# Worked problem: variable-range hopping along a leaky dislocation

## Problem

A dislocation crosses a depleted GaN layer between a Schottky gate and the conducting layer below. It is modelled as a straight line of localised electron states. Entries marked "assumed" are parameters of this model; all results are the model's.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 150 K | given |
| Layer thickness, equal to line length | $L$ | 50 nm | given |
| Gate area | $A$ | 10⁻⁴ cm² | given |
| Voltage across the layer | $V$ | 10 mV | given |
| Localisation length | $a$ | 1 nm | assumed |
| States per length and energy | $g$ | 1 eV⁻¹ nm⁻¹ | assumed |
| Attempt frequency | $\nu_0$ | 10¹³ s⁻¹ | assumed |
| Dislocations per area | $n_d$ | 10⁹ cm⁻² | assumed |

Notation: $e$ is the elementary charge and $k$ is Boltzmann's constant. Energies are measured from the equilibrium Fermi level. The parameters $a$, $g$ and $\nu_0$ do not depend on temperature.

**Premises**

1. *States.* Positions $x_i$ and energies $E_i$ form a Poisson distribution of constant density $g$ in the $(x,E)$ plane. State $i$ has the envelope $\exp(-|x-x_i|/a)$. Each state holds at most one electron, and the electrons do not interact.
2. *Rates.* An electron hops from a filled state $i$ to an empty state $j$, a distance $r_{ij}$ away, at the Miller–Abrahams rate
$$w_{ij}=\nu_0\,e^{-2r_{ij}/a}\times\begin{cases}e^{-(E_j-E_i)/kT}, & E_j>E_i,\\ 1, & E_j\le E_i.\end{cases}$$
3. *Bias.* Occupations of different states are uncorrelated. Each is a Fermi function with its own electrochemical potential $\mu_i$. Currents are taken to first order in the differences of the $\mu_i$.
4. *Contacts.* The line continues beyond both ends of the layer, and the states there are held at the electrochemical potential of the adjoining contact. Dislocations conduct independently and in parallel. The model has no other leakage path.
5. *Typical hop*, used in (b) to (d). The random line is replaced by equal links in series. Each joins a state at the Fermi level to a state at energy $\Delta>0$, a distance $r$ away. A window of length $r$ and height $\Delta$ holds one state on average. The length $r$ is chosen to minimise the exponent of the link resistance.

**Tasks**

(a) Derive the conductance of the link between two states.

(b) Optimise the typical hop. Show that the conductance carries the factor $\exp[-(T_0/T)^{1/2}]$ and find $T_0$.

(c) Evaluate $T_0$, the hop length, the hop energy, the conductance of one dislocation and the gate current. Check the voltage per hop against $kT/e$.

(d) Find the local activation energy. Tabulate the results at 100 K, 150 K, 200 K and 300 K.

(e) Return to the random line. Bound from below the probability that it contains a gap which blocks the current, for lengths from 50 nm to 50000 nm.

## Solution

### (a) Conductance of one link

Occupation of state $i$, with $E_i$ including any electrostatic shift:

$$f_i=\frac{1}{e^{(E_i-\mu_i)/kT}+1},\qquad \frac{f_i}{1-f_i}=e^{-(E_i-\mu_i)/kT}.$$

A hop needs a filled initial state and an empty final state. The number of hops per unit time from $i$ to $j$ is

$$\Gamma_{ij}=w_{ij}\,f_i\,(1-f_j).$$

Premise 2 gives $w_{ij}/w_{ji}=e^{-(E_j-E_i)/kT}$ for either order of the energies. In the ratio of forward to backward hops the energies cancel:

$$\frac{\Gamma_{ij}}{\Gamma_{ji}}=e^{-(E_j-E_i)/kT}\,e^{-(E_i-\mu_i)/kT}\,e^{(E_j-\mu_j)/kT}=e^{(\mu_i-\mu_j)/kT}.$$

In equilibrium both directions have the same value, $\Gamma^0_{ij}$. To first order in $\mu_i-\mu_j$ the net electron flow is

$$\Gamma_{ij}-\Gamma_{ji}=\Gamma_{ji}\left[e^{(\mu_i-\mu_j)/kT}-1\right]\simeq\Gamma^0_{ij}\,\frac{\mu_i-\mu_j}{kT}.$$

The current is the flow times the charge $e$, and the voltage across the link has magnitude $|\mu_i-\mu_j|/e$. The link is therefore a resistor of conductance

$$G_{ij}=\frac{e^2}{kT}\,\Gamma^0_{ij}.\tag{1}$$

To evaluate $\Gamma^0_{ij}$, write the equilibrium Fermi function in a form that holds for both signs of $E$:

$$f(E)=\frac{e^{-(|E|+E)/2kT}}{1+e^{-|E|/kT}},\qquad 1-f(E)=\frac{e^{-(|E|-E)/2kT}}{1+e^{-|E|/kT}}.$$

Take $E_j\ge E_i$. The energies in the exponents of $w_{ij}$, $f_i$ and $1-f_j$ add up to

$$(E_j-E_i)+\frac{|E_i|+E_i}{2}+\frac{|E_j|-E_j}{2}=\frac{|E_i|+|E_j|+|E_i-E_j|}{2}.$$

The right side is symmetric in $i$ and $j$, as is $\Gamma^0_{ij}$, so it covers $E_j<E_i$ too. Equation (1) becomes

$$G_{ij}=G_0\,\theta_{ij}\,e^{-u_{ij}},\qquad G_0=\frac{e^2\nu_0}{kT},\tag{2}$$

$$u_{ij}=\frac{2r_{ij}}{a}+\frac{|E_i|+|E_j|+|E_i-E_j|}{2kT},\tag{3}$$

$$\theta_{ij}=\frac{1}{\left(1+e^{-|E_i|/kT}\right)\left(1+e^{-|E_j|/kT}\right)}.$$

Each bracket lies between 1 and 2, so $\tfrac14\le\theta_{ij}\le1$. Convention for the typical hop: keep the exponent (3) and set $\theta_{ij}=1$.

Units: $G_0$ is in C² s⁻¹ J⁻¹ = A/V = S. Both $u_{ij}$ and $\theta_{ij}$ are pure numbers.

### (b) The optimum hop

For the link of premise 5, $E_i=0$ and $E_j=\Delta$. Equation (3) reduces to

$$u=\frac{2r}{a}+\frac{\Delta}{kT}.$$

The window extends a length $r$ to one side of the initial state and from the Fermi level up to $\Delta$. It holds one state on average if

$$g\,r\,\Delta=1.\tag{4}$$

Eliminate $\Delta$:

$$u(r)=\frac{2r}{a}+\frac{1}{g\,kT\,r}.\tag{5}$$

The tunnelling term grows with $r$. The activation term falls with $r$, because a longer window needs less height to hold a state. Differentiate:

$$u'(r)=\frac{2}{a}-\frac{1}{g\,kT\,r^2},\qquad u''(r)=\frac{2}{g\,kT\,r^3}>0.$$

The single zero of $u'$ at positive $r$ is thus the minimum:

$$r_*=\left(\frac{a}{2g\,kT}\right)^{1/2}.$$

There the two terms of (5) are equal, each being $[2/(g\,a\,kT)]^{1/2}$. Their sum is the optimum exponent $\xi=u(r_*)$:

$$\boxed{\xi=\left(\frac{T_0}{T}\right)^{1/2},\qquad T_0=\frac{8}{k\,g\,a}}\tag{6}$$

Each term equals $\xi/2$, which gives the hop length and the hop energy:

$$r_*=\frac{a\,\xi}{4},\qquad \Delta_*=\frac{kT\,\xi}{2}.\tag{7}$$

So $r_*\propto T^{-1/2}$ and $\Delta_*\propto T^{1/2}$. On cooling, the hops become longer and use states closer to the Fermi level.

One link has the conductance $G_h=G_0e^{-\xi}$. The line has $N=L/r_*$ links in series, with $N$ treated as a continuous number larger than 1. The conductance of the dislocation is $G_d=G_h/N$:

$$\boxed{G_d=\frac{e^2\nu_0\,a}{4\,kT\,L}\left(\frac{T_0}{T}\right)^{1/2}\exp\left[-\left(\frac{T_0}{T}\right)^{1/2}\right]}\tag{8}$$

The factor in front of the exponential varies as $T^{-3/2}$.

**Dependence on the counting rule.** Replace (4) by $g\,r\,\Delta=\eta$, with $\eta$ a positive constant. This is the same as replacing $g$ by $g/\eta$, so

$$T_0(\eta)=\frac{8\eta}{k\,g\,a}.$$

The power $1/2$ and the scaling $T_0\propto1/(ga)$ are independent of $\eta$. The coefficient 8 belongs to rule (4). Counting states on both sides of the initial state gives $2g\,r\,\Delta=1$, that is $\eta=\tfrac12$ and $T_0=4/(kga)$.

### (c) Numbers at 150 K

**Thermal energy**

$kT$ = 8.62 × 10⁻⁵ eV/K × 150 K = 12.9 meV.

**Characteristic temperature.** The product $kga$ has the unit (eV/K)(eV⁻¹ nm⁻¹)(nm) = K⁻¹. From (6):

$T_0$ = 8/(8.62 × 10⁻⁵ eV/K × 1 eV⁻¹ nm⁻¹ × 1 nm) = **9.28 × 10⁴ K**.

**Exponent**

$\xi$ = (9.28 × 10⁴ K / 150 K)$^{1/2}$ = 24.88, and $e^{-\xi}$ = 1.57 × 10⁻¹¹.

**Hop length and hop energy**, from (7):

$r_*$ = 1 nm × 24.88/4 = **6.22 nm**.

$\Delta_*$ = 12.9 meV × 24.88/2 = **161 meV**.

The hop spans 6.22 localisation lengths, and its energy is 12.4 times $kT$. The number of links is

$N$ = 50 nm / 6.22 nm = 8.04.

**Conductances.** Write the prefactor in (2) as a current over a voltage, $G_0=(e\nu_0)/(kT/e)$:

$G_0$ = 1.60 × 10⁻⁶ A / 0.0129 V = 1.24 × 10⁻⁴ S.

$G_h$ = 1.24 × 10⁻⁴ S × 1.57 × 10⁻¹¹ = 1.95 × 10⁻¹⁵ S.

$G_d$ = 1.95 × 10⁻¹⁵ S / 8.04 = **2.42 × 10⁻¹⁶ S**.

**Currents.** One dislocation carries

$I_d=G_dV$ = 2.42 × 10⁻¹⁶ S × 0.0100 V = 2.42 × 10⁻¹⁸ A.

By premise 4 the currents of the dislocations add. The current density is

$J=n_dI_d$ = 10⁹ cm⁻² × 2.42 × 10⁻¹⁸ A = 2.42 × 10⁻⁹ A/cm².

The gate covers $n_dA$ = 1.00 × 10⁵ dislocations, and its current is

$I=JA$ = 2.42 × 10⁻⁹ A/cm² × 10⁻⁴ cm² = **2.42 × 10⁻¹³ A**.

**Voltage per hop.** Equal links share the voltage equally:

$V/N$ = 10 mV / 8.04 = 1.24 mV.

The expansion parameter of part (a) is $eV/(NkT)$ = 0.0962, below a tenth.

**Effect of the counting rule.** With $\eta=\tfrac12$ the same data give $T_0$ = 4.64 × 10⁴ K and $\xi$ = 17.6. Equation (8) then gives 2.50 × 10⁻¹³ S, which is 1030 times the value above. The absolute current therefore depends on rule (4) as well as on the assumed parameters. Parts (d) and (e) keep $\eta=1$.

### (d) Temperature dependence

Define the local activation energy as the slope of an Arrhenius plot:

$$E_a=-\frac{d\ln G_d}{d(1/kT)}=kT^2\,\frac{d\ln G_d}{dT}.$$

From (8), $\ln G_d=\text{const}-\tfrac32\ln T-\xi$. From (6), $d\xi/dT=-\xi/(2T)$. Hence

$$E_a=\frac{kT}{2}\,(\xi-3)=\Delta_*-\frac32\,kT.\tag{9}$$

At 150 K:

$E_a$ = 160.8 meV − (3/2) × 12.93 meV = **141 meV**.

Equations (6) to (9) at the four temperatures:

| $T$ (K) | $\xi$ | $r_*$ (nm) | $\Delta_*$ (meV) | $E_a$ (meV) | $G_d$ (S) |
|---|---|---|---|---|---|
| 100 | 30.5 | 7.62 | 131 | 118 | 1.66 × 10⁻¹⁸ |
| 150 | 24.9 | 6.22 | 161 | 141 | 2.42 × 10⁻¹⁶ |
| 200 | 21.5 | 5.39 | 186 | 160 | 4.40 × 10⁻¹⁵ |
| 300 | 17.6 | 4.40 | 227 | 189 | 1.25 × 10⁻¹³ |

Consequences:

- $E_a$ rises from row to row, so the Arrhenius plot is curved. The density of states is flat, and $E_a$ marks no particular level in it.
- Warming from 150 K to 300 K multiplies $G_d$ by 516. A straight Arrhenius extrapolation with $E_a$ fixed at 141 meV gives the smaller factor 237.
- A plot of $\ln(G_dT^{3/2})$ against $T^{-1/2}$ is a straight line of slope $-T_0^{1/2}$.

The last point inverts (8). For two temperatures $T_a$ and $T_b$,

$$T_0=\left[\frac{\ln\dfrac{G_d(T_b)\,T_b^{3/2}}{G_d(T_a)\,T_a^{3/2}}}{T_a^{-1/2}-T_b^{-1/2}}\right]^2.$$

The first and last rows of the table return $T_0$ = 9.28 × 10⁴ K. For a given counting rule the slope fixes the product $ga$; it does not separate $g$ from $a$.

The temperature runs from 300 K down to 100 K in the Arrhenius plot of (8), with $L$ = 50 nm, $a$ = 1 nm, $g$ = 1 eV⁻¹ nm⁻¹ and $\nu_0$ = 10¹³ s⁻¹ held fixed. The straight line is the tangent at 150 K, with $E_a$ = 141 meV. The curve lies above it on both sides and flattens on cooling, as the hops use states closer to the Fermi level and $E_a$ falls from 189 meV to 118 meV.

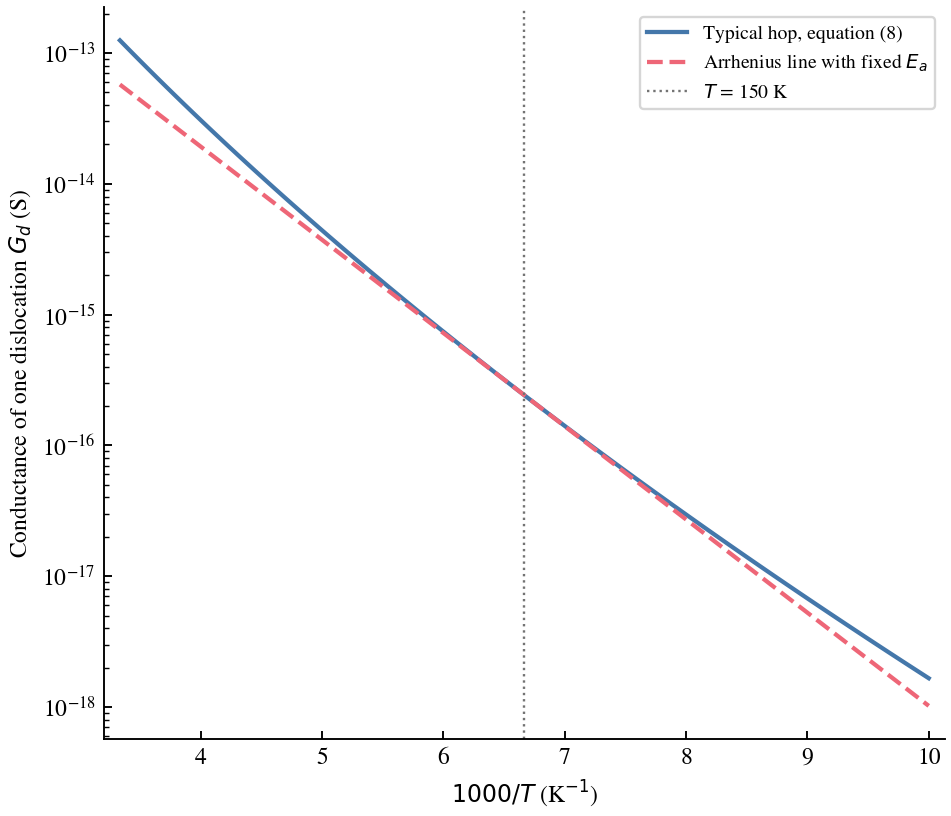

### (e) Blocking gaps

Drop premise 5. The line is now the random resistor network of (2) and (3), and the whole current has to cross every cut through it.

**Links across a cut.** Put the origin of $x$ at a cut inside the layer. Give each state the weight

$$s_i=\frac{2|x_i|}{a}+\frac{|E_i|}{2kT}.$$

For states on opposite sides, $r_{ij}=|x_i|+|x_j|$. Since $|E_i-E_j|\ge0$, equation (3) gives

$$u_{ij}\ge s_i+s_j.\tag{10}$$

Define a *gap of size* $U$ as a region $s<U/2$ that contains no state. By (10), every link across the cut then has $u_{ij}\ge U$.

**Probability of a gap.** The region is the rhombus

$$\frac{4|x|}{a}+\frac{|E|}{kT}<U.$$

Its diagonals are $Ua/2$ along the line and $2UkT$ in energy, so its area is $U^2a\,kT/2$. From (6), $g\,a\,kT=8/\xi^2$. The mean number of states in the rhombus and the Poisson probability that it is empty are

$$n(U)=\frac{g\,a\,kT\,U^2}{2}=\frac{4U^2}{\xi^2},\qquad p(U)=e^{-4U^2/\xi^2}.\tag{11}$$

**Conductance of a line with a gap.** Many links cross the cut in parallel, so their sum is needed. Short all states on the left to the left contact, and all states on the right to the right contact. By Rayleigh's monotonicity law for networks of linear resistors, this cannot lower the conductance $G$ of the line. With $\theta_{ij}\le1$ and (10),

$$G\le\sum_{i\ \text{left}}\ \sum_{j\ \text{right}}G_{ij}\le G_0\,S_{\text{left}}\,S_{\text{right}},\qquad S=\sum_i e^{-s_i},$$

where each $S$ runs over the states of one side.

On one side the mean number of states with weight below $s$ is $n(2s)/2=8s^2/\xi^2$, or $16s/\xi^2$ per unit weight. Disjoint regions of a Poisson distribution are independent, so an empty rhombus leaves this density unchanged for $s>U/2$:

$$\langle S\rangle=\int_{U/2}^{\infty}\frac{16s}{\xi^2}\,e^{-s}\,ds=\frac{8(U+2)}{\xi^2}\,e^{-U/2}.$$

The two sides are independent too. Averaged over lines with a gap at this cut,

$$\langle G\rangle\le B\,G_0\,e^{-U},\qquad B=\left[\frac{8(U+2)}{\xi^2}\right]^2.\tag{12}$$

**Blocking size.** Call a gap *blocking* if no link across it conducts better than the whole chain of typical hops. This is ensured by $G_0e^{-U}=G_d=G_0e^{-\xi}/N$, that is

$$U=\xi+\ln N.\tag{13}$$

For this size (12) reads $\langle G\rangle\le B\,G_d$.

**Chance of a blocking gap in the length $L$.** Place $M=\lfloor 2L/(Ua)\rfloor$ rhombi side by side along the line. They do not overlap, so they are empty independently of one another. At least one is empty with probability

$$P=1-(1-p)^M.\tag{14}$$

Gaps centred elsewhere are not counted. Thus $P$ is a lower bound on the probability that the line contains a blocking gap.

For $L$ = 50 nm at 150 K:

- Size: $U$ = 24.88 + ln 8.04 = 26.96.
- Extent: $Ua/2$ = 13.5 nm along the line, and $UkT$ = 349 meV on each side of the Fermi level.
- Mean number of states: $n$ = 4.70, so $p$ = 0.00911.
- Number of rhombi: $M$ = 3, so $P$ = **0.0271**.

The same steps for longer lines at 150 K:

| $L$ (nm) | $N$ | $U$ | $p$ | $M$ | $B$ | $P$ |
|---|---|---|---|---|---|---|
| 50 | 8.04 | 27.0 | 0.00911 | 3 | 0.140 | 0.0271 |
| 500 | 80.4 | 29.3 | 0.00395 | 34 | 0.163 | 0.126 |
| 5000 | 804 | 31.6 | 0.00160 | 316 | 0.188 | 0.396 |
| 50000 | 8040 | 33.9 | 6.03 × 10⁻⁴ | 2952 | 0.215 | 0.831 |

In every row $B<\tfrac14$: lines with a gap of size (13) at a given cut conduct, on average, less than a quarter of what (8) predicts. Down the table $M$ grows faster than $p$ falls, and $P$ rises. At 50000 nm more than half of all lines contain a blocking gap, so premise 5 does not describe the typical line of that length.

At 50 nm the bound is below one in twenty. Because it is a lower bound, a small $P$ is a necessary condition for the absence of blocking gaps and not a sufficient one. Premise 5 remains a premise at this length.

**Limit of a very long line.** Assign to a gap of size $U$ the resistance $e^U/G_0$, add the gaps in series and keep the exponential factors alone. By (11), gaps of size $U$ contribute to the mean resistance per length in proportion to

$$p(U)\,e^{U}=\exp\left(U-\frac{4U^2}{\xi^2}\right).$$

The exponent is largest at $U=\xi^2/8$, where it equals

$$\frac{\xi^2}{16}=\frac{T_0}{16\,T}=\frac{1}{2\,g\,a\,kT}.\tag{15}$$

This contribution follows an Arrhenius law with the fixed energy $1/(2ga)$ = 0.500 eV. Its exponent exceeds the typical-hop exponent $\xi$ when $\xi>16$. At 150 K the two are 38.7 and 24.9. A rhombus of the dominant size is empty with probability 1.59 × 10⁻¹⁷, and (15) presupposes a line long enough to contain many such gaps.

### Result and range of validity

With the counting rule $g\,r\,\Delta=1$, the model dislocation has

$$G_d\propto T^{-3/2}\exp\left[-\left(\frac{T_0}{T}\right)^{1/2}\right],\qquad T_0=\frac{8}{k\,g\,a}.$$

Here $T_0$ = 9.28 × 10⁴ K. At 150 K the hop length is 6.22 nm, the hop energy 161 meV and the conductance 2.42 × 10⁻¹⁶ S. The gate current at 10 mV is 2.42 × 10⁻¹³ A.

These results rest on non-interacting localised states of constant density, Miller–Abrahams rates, contacts without resistance and a voltage per hop small against $kT/e$. They also rest on premise 5, which replaces every line by equal links. Part (e) shows that this premise fails for the typical line at 50000 nm and does not establish it at 50 nm.